## Invariance of equilibrium under a change of element reference energies

### Premises and statement

A closed system at fixed temperature $T$ and pressure $P$ contains one ideal gas mixture and pure solids. Its species are numbered $i=1,\dots,N$ and its elements $j=1,\dots,M$. The number $a_{ij}\ge 0$ counts the atoms of element $j$ in the formula of species $i$, and each formula contains at least one atom. With amounts $n_i\ge 0$, closure means that the element amounts

$$b_j=\sum_i a_{ij}n_i \qquad (1)$$

are fixed. The chemical potentials are

$$\mu_i=g_i+RT\ln\varphi_i,\qquad \varphi_i=\frac{n_iP}{n_{\rm g}P^\circ}\ \text{(gas)},\qquad \varphi_i=1\ \text{(pure solid)}, \qquad (2)$$

where $n_{\rm g}$ is the total amount of gas and $P^\circ$ the standard pressure. The standard potential $g_i$ of a gas refers to $T$ and $P^\circ$, that of a solid to $T$ and $P$. The total Gibbs energy is $G=\sum_i n_i\mu_i$, with $0\ln 0=0$.

A standard potential is counted from element references. If $\gamma_i$ is the potential on some fixed energy scale and $e_j$ is the energy subtracted per mole of atoms of element $j$, then $g_i=\gamma_i-\sum_j a_{ij}e_j$. Replacing $e_j$ by $e_j-c_j$ gives

$$g_i'=g_i+\sum_j a_{ij}c_j. \qquad (3)$$

The molar energy $c_j$ belongs to the element. It is the same for every compound and every phase.

Element potentials are numbers $\lambda_j$ such that

$$\mu_i=\sum_j a_{ij}\lambda_j\ \text{ if } n_i>0,\qquad \mu_i\ge\sum_j a_{ij}\lambda_j\ \text{ for an absent solid}. \qquad (4)$$

Every listed gas is taken to have a positive amount at equilibrium, and the formula vectors $(a_{i1},\dots,a_{iM})$ of the species present are taken to span all $M$ dimensions. Equation (4) then fixes the $\lambda_j$.

**Result.** Under the replacement (3), with the $b_j$, $T$ and $P$ unchanged,

1. the equilibrium amounts $n_i$ stay the same;
2. each element potential becomes $\lambda_j'=\lambda_j+c_j$;
3. the equilibrium Gibbs energy becomes $G'=G+\sum_j b_jc_j$.

### First derivation: minimisation of the Gibbs energy

Here equilibrium is defined as a minimum of $G$ over the set $\mathcal F(b)$ of all amounts $n_i\ge0$ that satisfy (1).

**A minimum exists.** Each species contains some element $j$, so $n_i\le b_j/a_{ij}$, and $\mathcal F(b)$ is bounded. It is also closed. The function $G$ is continuous on it, including states without gas, because $|n_i\ln(n_i/n_{\rm g})|\le n_{\rm g}/\mathrm e$. A continuous function on a closed and bounded set has a minimum.

**Amounts.** The factors $\varphi_i$ in (2) depend on the amounts and on $P/P^\circ$, but not on the $g_i$. For any state in $\mathcal F(b)$, therefore,

$$G'(n)=\sum_i n_i\Big(g_i+\sum_j a_{ij}c_j+RT\ln\varphi_i\Big)
=G(n)+\sum_j c_j\sum_i a_{ij}n_i=G(n)+\sum_j b_jc_j. \qquad (5)$$

The last sum has the same value for every state in $\mathcal F(b)$. For two such states $n$ and $m$ this gives $G'(n)-G'(m)=G(n)-G(m)$. Hence a state minimises $G'$ if and only if it minimises $G$, which proves part 1. If there are several minimising states, the whole set of them is unchanged.

**Total Gibbs energy.** Let $V(b)$ be the minimum of $G$ over $\mathcal F(b)$, and $V'(b)$ that of $G'$. Equation (5), taken at a common minimising state, gives

$$V'(b)=V(b)+\sum_j b_jc_j, \qquad (6)$$

which is part 3.

**Element potentials.** Suppose that $V$ is differentiable at $b$. The derivatives $\partial V/\partial b_j$ turn out to be the element potentials. To show this, first differentiate $G$ with respect to the amount of a gas $i$:

$$\frac{\partial G}{\partial n_i}=\mu_i+RT\sum_{k\,\in\,\text{gas}}n_k\frac{\partial\ln\varphi_k}{\partial n_i}
=\mu_i+RT\Big(1-\sum_{k\,\in\,\text{gas}}\frac{n_k}{n_{\rm g}}\Big)=\mu_i. \qquad (7)$$

For a pure solid, $\partial G/\partial n_i=g_i=\mu_i$ directly.

Let $n^*$ be a minimising state, and change the amount of one species $i$ by $\varepsilon$. The element amounts become $b_j+\varepsilon a_{ij}$. The changed state is a candidate for the minimum at these new element amounts, so

$$D(\varepsilon)=G(n^*+\varepsilon\,\mathbf e_i)-V(b+\varepsilon\,\mathbf a_i)\ge 0,\qquad D(0)=0,$$

where $\mathbf e_i$ is the unit vector of species $i$ and $\mathbf a_i$ its formula vector. If $n_i^*>0$, small $\varepsilon$ of both signs are allowed. Then $D$ has a minimum at $\varepsilon=0$, and its derivative vanishes:

$$\mu_i=\sum_j a_{ij}\frac{\partial V}{\partial b_j}.$$

For an absent solid $\varepsilon\ge0$ is required, and the derivative from the right gives $\mu_i\ge\sum_j a_{ij}\,\partial V/\partial b_j$. These are the conditions (4), so $\lambda_j=\partial V/\partial b_j$.

The constants $c_j$ do not depend on $b$. Differentiating (6) thus yields

$$\lambda_j'=\frac{\partial V'}{\partial b_j}=\frac{\partial V}{\partial b_j}+c_j=\lambda_j+c_j,$$

which is part 2 and completes the first derivation.

### Second derivation: balanced reactions

Here no function is minimised. Let $S$ be the set of species present, which contains every listed gas. A reaction is a set of coefficients $\nu_i$, positive for products and negative for reactants, that conserves each element:

$$\sum_i\nu_ia_{ij}=0\qquad (j=1,\dots,M). \qquad (8)$$

Equilibrium is defined by three conditions:

- (a) the amounts satisfy the balances (1);
- (b) $\sum_i\nu_i\mu_i=0$ for every reaction among the species in $S$;
- (c) $\sum_i\nu_i\mu_i\ge0$ for every reaction that forms one mole of an absent solid from species in $S$.

**Amounts.** Write $\Delta g=\sum_i\nu_ig_i$. With (2), condition (b) becomes the law of mass action,

$$\prod_i\varphi_i^{\nu_i}=K=\exp\!\Big(-\frac{\Delta g}{RT}\Big), \qquad (9)$$

and condition (c) becomes the same relation with $\ge$ in place of the first equality sign. The replacement (3) changes $\Delta g$ into

$$\Delta g'=\sum_i\nu_ig_i+\sum_jc_j\sum_i\nu_ia_{ij}=\Delta g, \qquad (10)$$

because the inner sum vanishes by (8). Every equilibrium constant keeps its value, and so does the threshold for every absent solid. The balances (1) contain no $g_i$. A set of amounts therefore satisfies (a), (b) and (c) with the potentials $g_i'$ if and only if it does so with the $g_i$. This proves part 1.

**Element potentials.** Choose $M$ species $k$ from $S$ with linearly independent formula vectors, the components. The $M$ equations

$$\sum_ja_{kj}\lambda_j=\mu_k \qquad (11)$$

have one solution $\lambda_1,\dots,\lambda_M$. The formula vector of any other species $i$ is a combination of those of the components, $a_{ij}=\sum_k\beta_{ik}a_{kj}$. The coefficients $\nu_i=1$ and $\nu_k=-\beta_{ik}$ satisfy (8), so they describe the formation of $i$ from the components. If $i$ is present, condition (b) gives

$$\mu_i=\sum_k\beta_{ik}\mu_k=\sum_j\Big(\sum_k\beta_{ik}a_{kj}\Big)\lambda_j=\sum_ja_{ij}\lambda_j.$$

If $i$ is an absent solid, condition (c) replaces the first equality sign by $\ge$. The solution of (11) thus meets all conditions (4).

After the replacement (3) the amounts, and with them the $\varphi_i$, are the same. The component potentials are then $\mu_k'=\mu_k+\sum_ja_{kj}c_j$. Subtracting (11) from its primed form leaves

$$\sum_ja_{kj}(\lambda_j'-\lambda_j-c_j)=0\qquad\text{for all } M \text{ components}.$$

The component formula vectors are independent, so each bracket vanishes and $\lambda_j'=\lambda_j+c_j$. This is part 2.

**Total Gibbs energy.** Absent species contribute nothing to $G$, and for those present (4) holds with equality. Hence

$$G=\sum_in_i\mu_i=\sum_j\lambda_j\sum_ia_{ij}n_i=\sum_jb_j\lambda_j. \qquad (12)$$

The $b_j$ are unchanged, so $G'-G=\sum_jb_j(\lambda_j'-\lambda_j)=\sum_jb_jc_j$. This is part 3 and completes the second derivation.

### What each route assumes

**Both routes** assume fixed $T$, $P$ and $b_j$, one species list before and after the change, factors $\varphi_i$ that do not contain the $g_i$, and one constant $c_j$ per element.

**The first route** assumes that equilibrium is a minimum of $G$. Parts 1 and 3 need no derivative of $G$, no law of mass action and no rank condition on the formula vectors. Part 2 needs the differentiability of $V$ and the relation $\partial G/\partial n_i=\mu_i$.

**The second route** assumes that equilibrium is a state that satisfies the conditions (a), (b) and (c). It needs positive amounts of all listed gases and present species whose formula vectors span $M$ dimensions. It needs neither the existence of a minimum nor the differentiability of $V$.

**The two definitions agree** for the mixture (2). The function $t\ln(t/u)$ of positive $t$ and $u$ has a matrix of second derivatives with determinant zero and positive trace, so it is convex. The gas part of $G$ is a sum of such terms, with $t=n_i$ and $u=n_{\rm g}$, and of linear terms. Hence $G$ is convex. Let $n$ satisfy (a), (b) and (c), and let $m$ be any other state in $\mathcal F(b)$. Then

$$G(m)\ge G(n)+\sum_i\mu_i(m_i-n_i)\ge G(n)+\sum_j\lambda_j\sum_ia_{ij}(m_i-n_i)=G(n).$$

The second step uses (4): where the inequality may hold, $n_i=0$ and $m_i-n_i\ge0$. A state that satisfies the reaction conditions thus minimises $G$.

**Closure** enters through the constancy of $\sum_jb_jc_j$. Suppose instead that a reservoir holds the potential of element $q$ at $\lambda_q^{\rm r}$, so that $b_q$ varies and $\Omega=G-\lambda_q^{\rm r}b_q$ is minimised. If the reservoir value is also shifted, to $\lambda_q^{\rm r}+c_q$, then

$$\Omega'=G+\sum_jb_jc_j-(\lambda_q^{\rm r}+c_q)b_q=\Omega+\sum_{j\ne q}b_jc_j,$$

and the added sum is constant again. If the reservoir value is left as it was, the term $b_qc_q$ remains and varies with the state.

### A model of the TiCl₄–NH₃–TiN system

A model of nitride deposition admits the gases TiCl₄, NH₃, N₂, H₂ and HCl and the solid TiN. The conditions are $T=$ 900 K, $P=$ 1 kPa and $P^\circ=$ 100 kPa, with 5 moles of NH₃ fed per mole of TiCl₄. Amounts are counted per mole of TiCl₄ fed, so that $b_{\rm Ti}=1$, $b_{\rm Cl}=4$, $b_{\rm N}=r$ and $b_{\rm H}=3r$, where $r$ is the feed ratio. Gibbs energies of the system refer to the same mole.

The original references are N₂ and H₂, whose standard potentials are zero by convention. The other standard potentials have the assumed values $g_{\rm TiCl_4}=$ −660 kJ/mol, $g_{\rm NH_3}=$ 50 kJ/mol, $g_{\rm HCl}=$ −100 kJ/mol and $g_{\rm TiN}=$ −250 kJ/mol, and all results below belong to this model.

Now the nitrogen reference is moved from N₂ to NH₃, with H₂ kept for hydrogen. The condition $g'_{\rm NH_3}=0$ requires $c_{\rm N}=-g_{\rm NH_3}$, which is −50 kJ/mol. The other $c_j$ are zero. By (3), N₂ shifts by $2c_{\rm N}$, NH₃ and TiN by $c_{\rm N}$ each, and the rest stay.

Two independent reactions connect the six species:

$$\text{(A)}\quad 2\,\mathrm{NH_3}\rightleftharpoons\mathrm{N_2}+3\,\mathrm{H_2},\qquad
\text{(B)}\quad \mathrm{TiCl_4}+\tfrac12\mathrm{N_2}+2\,\mathrm{H_2}\rightleftharpoons\mathrm{TiN}+4\,\mathrm{HCl}.$$

The shift adds $2c_{\rm N}-2c_{\rm N}=0$ to $\Delta g_{\rm A}$ and $c_{\rm N}-\tfrac12\,2c_{\rm N}=0$ to $\Delta g_{\rm B}$. Their values, −100 and 10 kJ/mol, hold for both references.

Let $x$ be the amount of TiN and $s$ that of NH₃. The balances (1) give

$$n_{\rm TiCl_4}=1-x,\quad n_{\rm HCl}=4x,\quad n_{\rm N_2}=\frac{r-s-x}{2},\quad n_{\rm H_2}=\frac{3r-3s-4x}{2},\quad n_{\rm g}=1+2r-s+\frac x2 .$$

With $p=P/P^\circ$, the law of mass action (9) reads

$$K_{\rm A}=\frac{n_{\rm N_2}n_{\rm H_2}^3p^2}{s^2n_{\rm g}^2},\qquad
K_{\rm B}=\frac{n_{\rm HCl}^4\,p^{1/2}}{n_{\rm TiCl_4}\,n_{\rm N_2}^{1/2}\,n_{\rm H_2}^2\,n_{\rm g}^{1/2}} .$$

At fixed $s$, the logarithm of the right side of the second equation has the derivative

$$\frac4x+\frac1{1-x}+\frac1{4n_{\rm N_2}}+\frac4{n_{\rm H_2}}-\frac1{4n_{\rm g}}>0,$$

since $n_{\rm N_2}<n_{\rm g}$. The equation therefore has at most one root $x$. The calculation starts from $s=0$, solves for $x$, obtains a new $s$ from the first equation as $s=(p/n_{\rm g})\sqrt{n_{\rm N_2}n_{\rm H_2}^3/K_{\rm A}}$, and repeats. After three passes both equations hold within a relative error of 10⁻⁶.

| Species | Ti, Cl, N, H | $g_i$ (kJ/mol) | $g_i'$ (kJ/mol) | $n_i$ for both references |
|---|---|---|---|---|
| TiCl₄ | 1, 4, 0, 0 | −660 | −660 | 0.215 |
| NH₃ | 0, 0, 1, 3 | 50 | 0 | 2.31 × 10⁻⁵ |
| N₂ | 0, 0, 2, 0 | 0 | −100 | 2.11 |
| H₂ | 0, 0, 0, 2 | 0 | 0 | 5.93 |
| HCl | 0, 1, 0, 1 | −100 | −100 | 3.14 |
| TiN | 1, 0, 1, 0 | −250 | −300 | 0.785 |

With N₂, H₂, HCl and TiN as components, (11) gives

$$\lambda_{\rm N}=\tfrac12\mu_{\rm N_2},\quad \lambda_{\rm H}=\tfrac12\mu_{\rm H_2},\quad \lambda_{\rm Cl}=\mu_{\rm HCl}-\lambda_{\rm H},\quad \lambda_{\rm Ti}=g_{\rm TiN}-\lambda_{\rm N}.$$

| Element | $\lambda_j$ (kJ/mol) | $\lambda_j'$ (kJ/mol) |
|---|---|---|
| Ti | −226 | −226 |
| Cl | −124 | −124 |
| N | −23.5 | −73.5 |
| H | −19.7 | −19.7 |

The titanium potential stays because the shifts of $g_{\rm TiN}$ and $\lambda_{\rm N}$ cancel. The total Gibbs energy goes from -1137.0 to -1387.0 kJ/mol, a change of $b_{\rm N}c_{\rm N}=$ −250 kJ/mol.

The first route gives the shifted nitrogen potential independently as a slope. With the new reference, the equilibrium is solved again for $b_{\rm N}=r+\delta$ and $b_{\rm N}=r-\delta$, where $\delta=$ 0.01 and the other $b_j$ are fixed. The quotient $[V'(r+\delta)-V'(r-\delta)]/(2\delta)$ is −73.5 kJ/mol, in agreement with $\lambda_{\rm N}'$ in the table.

The invariance requires that the shift reach every species that contains nitrogen. If the gases take the new reference while TiN keeps its old $g_i$, reaction A is unaffected, but $\Delta g_{\rm B}$ changes by $-c_{\rm N}$ to 60 kJ/mol. The computed amount of TiN then falls from 0.785 to 0.225. This change comes from mixing two references in one reaction, since the potentials used no longer have the form (3).

Does a change of reference move the minimum of the Gibbs energy? The figure shows this energy against the amount $x$ of TiN at 900 K, 1 kPa and $r=$ 5, with $s$ held at its equilibrium value and the energy counted from the consistent equilibrium value for the same gas reference. By (5) a single curve serves for both the N₂ and the NH₃ reference, with its minimum at $x=$ 0.785, whereas leaving TiN unshifted adds the term $-c_{\rm N}x$, which tilts the curve and moves the minimum to 0.225.

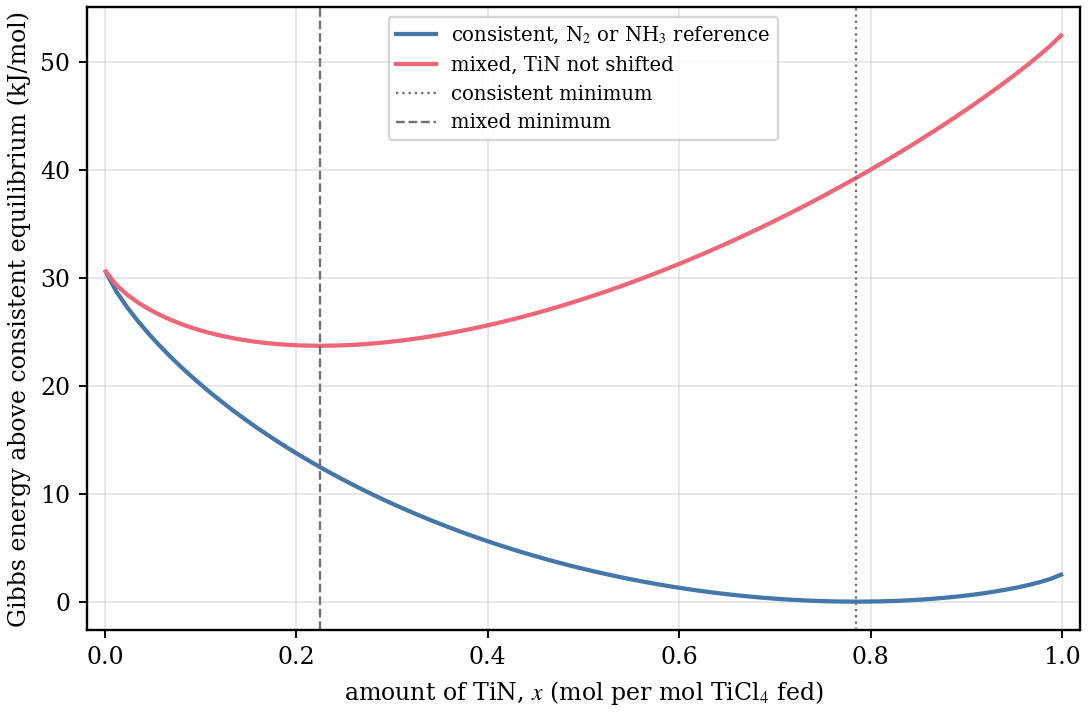

